In a semiconductor whose gap is larger than one photon energy $E$ but smaller than $2E$, two photons absorbed together create an electron-hole pair. This is the direct loss, with absorption coefficient $\beta I$ at intensity $I$. During its lifetime $\tau$ the pair absorbs further light with cross section $\sigma$, which is the free-carrier loss. The map shows both for a steady beam, calculated from a rate model with round parameters and with $\tau$ and $\sigma$ independent of pair density. The arrows lead from the beam's entry conditions to equal losses, one by lowering $I$, the other by shortening $\tau$.

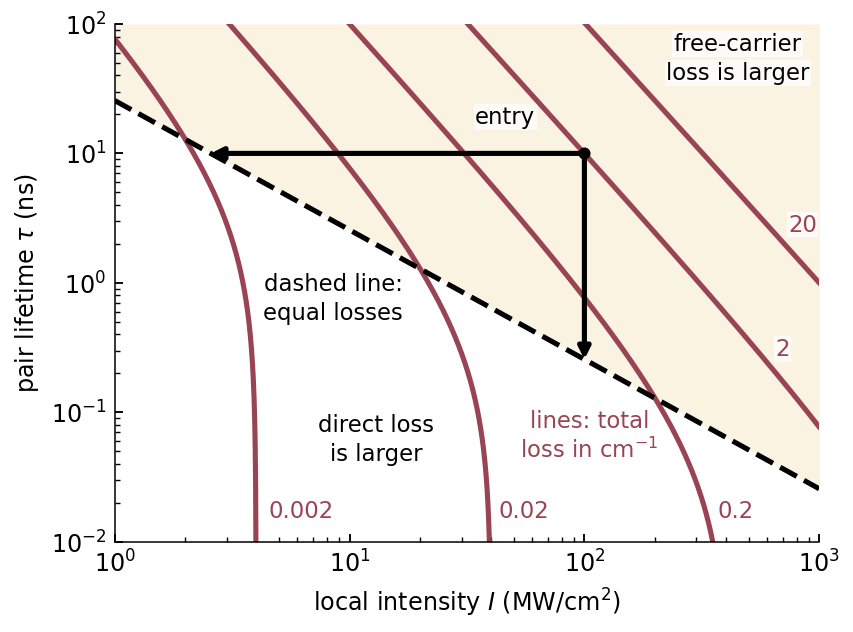

Suppose a different material has twice the two-photon coefficient $\beta$, with $E$ and $\sigma$ unchanged. The map is redrawn for it. **Where does the new 0.2 cm⁻¹ line cross the new dashed line?**

**A.** At the same point as now.

**B.** At the tip of the downward arrow.

**C.** On the present dashed line, at an intensity lower by a factor $\sqrt2$ than now.

**D.** Straight below the present crossing, at half the lifetime.

**Answer: B.**

Follow the account of a single pair. Its creation takes $2E$ from the beam, and during its life it takes another $\sigma I\tau$ on average. The dashed line marks where these two energies are equal, so it depends only on the product $I\tau$. The coefficient $\beta$ decides how many pairs are made, not what each one costs. Doubling it leaves the dashed line in place and doubles the total loss at every point of the map.

On the dashed line the total is twice the direct loss, $2\beta I$. To keep it at 0.2 cm⁻¹ with doubled $\beta$, the intensity must be halved. Read the intensity at which the 0.2 line now meets the dashed line, halve it, and slide up the dashed line to that value: you arrive at the arrow tip.

**Why the others fail**

- **A** applies the cancellation of $\beta$ to the wrong line. It cancels in the ratio of the losses, which fixes the dashed line, but not in their sum. At the old crossing the total is now 0.4 cm⁻¹.
- **C** uses the rule for a fixed lifetime deep in the shaded region, where the total grows as $I^2$. Along the dashed line $\tau$ falls as $1/I$, so the free-carrier loss, proportional to $\beta\tau I^2$, grows only as $I$.
- **D** counts the extra carriers but forgets that making them doubles the direct loss too. The balance is unchanged, so the dashed line doesn't move down. At the proposed point the free-carrier loss is only half the direct loss, and the total is 0.3 cm⁻¹.